\section*{Transformation rules}

Let coordinates $x^m$ obey the It\^o equation $dx^m=K^m\,dt+b^m_a\,dW^a$, with independent standard Wiener processes $W^a$ and summation over repeated indices. The coefficients are smooth and time independent, and $Q^{mn}=b^m_a b^n_a$ is positive definite with determinant $Q$. The probability density obeys
\begin{equation}\label{eq:fp}
\partial_tP=-\partial_m(K^mP)+\tfrac12\,\partial_m\partial_n(Q^{mn}P),
\end{equation}
and the generator is $L=K^m\partial_m+\tfrac12Q^{mn}\partial_m\partial_n$.

Take a smooth, time-independent map $\tilde x(x)$ with smooth inverse and Jacobian $J^k_m=\partial_m\tilde x^k$. It\^o's lemma and conservation of probability give
\begin{equation}\label{eq:ito}
\tilde K^k=J^k_mK^m+\tfrac12Q^{mn}\partial_m\partial_n\tilde x^k,\qquad
\tilde Q^{kl}=J^k_mJ^l_nQ^{mn},\qquad
\tilde P=\frac{P}{|\det J|}.
\end{equation}
The second derivative prevents $K^m$ from being a vector. Since $\tilde Q=(\det J)^2Q$, the product $P\sqrt Q$ is a scalar.

To find a vector drift, write $L=h^m\partial_m+\tfrac12\Delta$, where $\Delta F=\sqrt Q\,\partial_n(Q^{mn}\partial_mF/\sqrt Q)$ is the Laplace--Beltrami operator of the metric inverse to $Q^{mn}$. Matching first derivatives gives Graham's drift,
\begin{equation}\label{eq:graham}
h^m=K^m-\tfrac12\sqrt Q\;\partial_n\!\left(\frac{Q^{mn}}{\sqrt Q}\right).
\end{equation}
For every scalar $F$, both $LF$ and $\Delta F$ are scalars. Hence so is $h^m\partial_mF$, and $\tilde h^k=J^k_mh^m$.

\section*{One variable: the Lamperti map}

With one variable and $b=\sqrt Q>0$, Eq.~\eqref{eq:graham} becomes $h=K-\tfrac12bb'$. This is the drift $a_S$ of the equivalent Stratonovich equation $dx=a_S\,dt+b\circ dW$. Both $a_S$ and $b$ are multiplied by $J$ under a change of variable, so this equation obeys the ordinary chain rule. The Lamperti map therefore makes the noise additive:
\begin{equation}\label{eq:lamperti}
y=\int\frac{dx}{b},\qquad dy=\frac{a_S}{b}\,dt+dW.
\end{equation}
At zero probability current, the stationary density of $y$ is proportional to $\exp[2\int(a_S/b)\,dy]$. Provided it is normalisable, transforming back gives
\begin{equation}\label{eq:stat}
P_{\rm st}(x)\propto\frac1b\exp\left(2\int\frac{a_S}{b^2}\,dx\right).
\end{equation}

\section*{Smallest model: one uniaxial moment}

We model the free layer of a magnetic memory cell as a single moment of fixed length, with volume $V$, temperature $T$ and energy $-uV\cos^2\theta$. Here $\theta$ is the angle from the easy axis and $u$ is the anisotropy energy density. Put $z=\cos\theta$ and $\sigma=uV/k_BT$. Time is measured in units of the N\'eel time $\tau_N$, defined so that the rotational diffusion coefficient is $1/(2\tau_N)$. The dynamics is Brown's equation, integrated over the azimuth, with zero current at $z=\pm1$:
\begin{equation}\label{eq:brown}
\partial_tP=\tfrac12\,\partial_z\!\left[(1-z^2)(\partial_zP-2\sigma zP)\right].
\end{equation}
Comparison with Eq.~\eqref{eq:fp} gives $b=\sqrt{1-z^2}$ on $-1<z<1$, and
\begin{equation}
K^z=-z+\sigma z(1-z^2),\qquad h^z=-\tfrac12z+\sigma z(1-z^2).
\end{equation}

The Lamperti variable is $y=\arcsin z=\pi/2-\theta$, so the noise is additive in the angle:
\begin{equation}\label{eq:theta}
d\theta=K^\theta dt-dW,\qquad K^\theta=h^\theta=\tfrac12\cot\theta-\sigma\sin\theta\cos\theta.
\end{equation}
With $J=d\theta/dz=-1/\sin\theta$ we have $h^\theta=Jh^z$, as required of a vector. In contrast, $JK^z=K^\theta+\tfrac12\cot\theta$. The second-derivative term of Eq.~\eqref{eq:ito} equals $-\tfrac12\cot\theta$ and removes the excess.

In Eq.~\eqref{eq:stat} the exponent is $\sigma z^2+\ln b$, so
\begin{equation}
P_{\rm st}(z)=\frac{e^{\sigma z^2}}{Z},\qquad
P_{\rm st}(\theta)=\frac{\sin\theta\,e^{\sigma\cos^2\theta}}{Z}.
\end{equation}
In both coordinates $P_{\rm st}\sqrt Q$ equals $\sin\theta\,e^{\sigma\cos^2\theta}/Z$. Normalisation and moments follow from the integral representation of Kummer's function $M={}_1F_1$, with $B$ the beta function:
\begin{equation}\label{eq:kummer}
\int_{-1}^1z^{2k}(1-z^2)^\nu e^{\sigma z^2}dz=B(k+\tfrac12,\nu+1)\,M(k+\tfrac12,k+\nu+\tfrac32,\sigma).
\end{equation}
Setting $\nu=0$ gives
\begin{equation}
Z=2M(\tfrac12,\tfrac32,\sigma),\qquad
\langle z^2\rangle=\frac{M(\frac32,\frac52,\sigma)}{3M(\frac12,\frac32,\sigma)}.
\end{equation}

\section*{Numbers}

Assume the model parameters $u=100$~kJ/m$^3$ and $V=200$~nm$^3$. At $T=300$~K they give $\sigma=4.83$. At $\theta=\pi/3$, where $z=1/2$, the values are:

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & In $z$ & In $\theta$ & $J$ times drift in $z$\\
\hline
$K$ & $1.311$ & $-1.802$ & $-1.514$\\
$h$ & $1.561$ & $-1.802$ & $-1.802$\\
$P_{\rm st}$ & $0.111$ & $0.0960$ & \\
$P_{\rm st}\sqrt Q$ & $0.0960$ & $0.0960$ & \\
\hline
\end{tabular}
\end{center}

Treating $K$ as a vector, that is, using $JK^z$ as the drift in Eq.~\eqref{eq:theta}, defines a different process. Its stationary density in $\theta$ is proportional to $\sin^2\theta\,e^{\sigma\cos^2\theta}$, and Eq.~\eqref{eq:kummer} with $\nu=\tfrac12$ gives
\begin{equation}
\langle z^2\rangle_{\rm wrong}=\frac{M(\frac32,3,\sigma)}{4M(\frac12,2,\sigma)}.
\end{equation}
For our model this is 0.639, against the correct 0.755. The relaxation changes too. At $\sigma=0$ the correct generator gives $L\cos\theta=-\cos\theta$ in either coordinate, so $\langle z\rangle$ decays as $e^{-t}$, whereas the wrong drift gives $e^{-3t/2}$.

How much does treating $K$ as a vector distort the equilibrium at other barrier heights? The figure shows the stationary $\langle z^2\rangle$ for the correct and the wrong drift as a function of $\sigma$, with the model value $\sigma=4.83$ marked. The wrong drift underestimates the alignment with the easy axis throughout: it gives $1/4$ instead of $1/3$ at $\sigma=0$, and the gap is widest at moderate barriers before it narrows as both curves rise towards $1$.

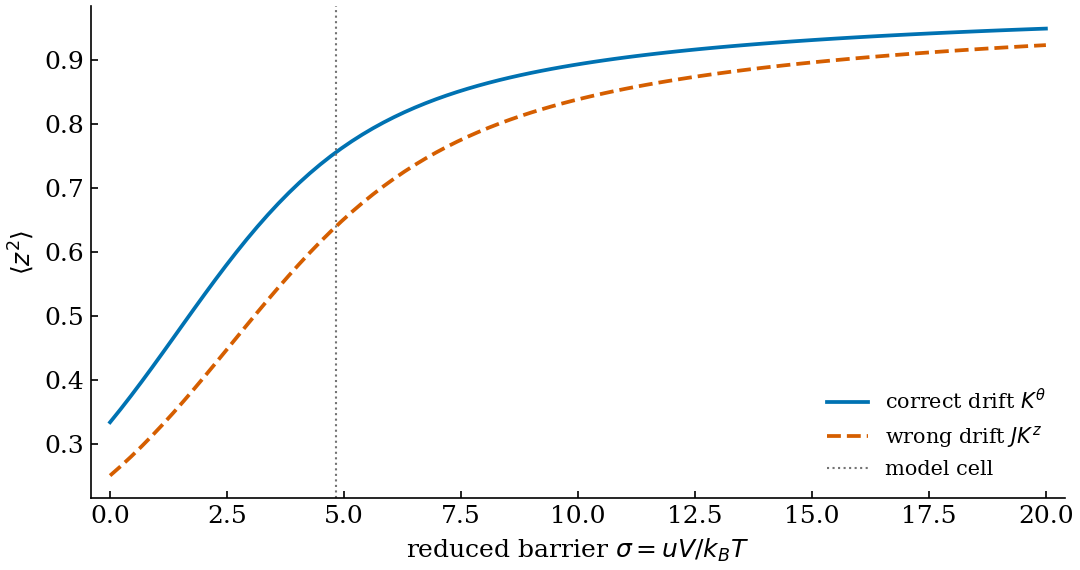

\section*{Comparison with the two-variable formula}

Restore the azimuth $\phi$. Isotropic diffusion on the sphere adds $Q^{\phi\phi}=1/\sin^2\theta$ without cross terms, and precession adds a drift $K^\phi$ independent of $\phi$. The drifts $K^z$ and $K^\theta$ are unchanged. Now $\sqrt Q=1$ in $(z,\phi)$ and $\sqrt Q=1/\sin\theta$ in $(\theta,\phi)$, so Eq.~\eqref{eq:graham} gives
\begin{equation}
h^z_{\rm sphere}=\sigma z(1-z^2),\qquad
h^\theta_{\rm sphere}=-\sigma\sin\theta\cos\theta=Jh^z_{\rm sphere},
\end{equation}
with $h^\phi=K^\phi$ in both charts. The scalar $P_{\rm st}\sqrt Q$ becomes the normalised Boltzmann factor $e^{\sigma\cos^2\theta}/(2\pi Z)$.

The one-variable drift $h^\theta$ exceeds $h^\theta_{\rm sphere}$ by $\tfrac12\partial_\theta\ln\sin\theta$, where $\sin\theta$ is proportional to the circumference of the circle at fixed $\theta$. Integrating out $\phi$ is not an invertible map, so this difference is consistent with the covariance of $h$ within each description.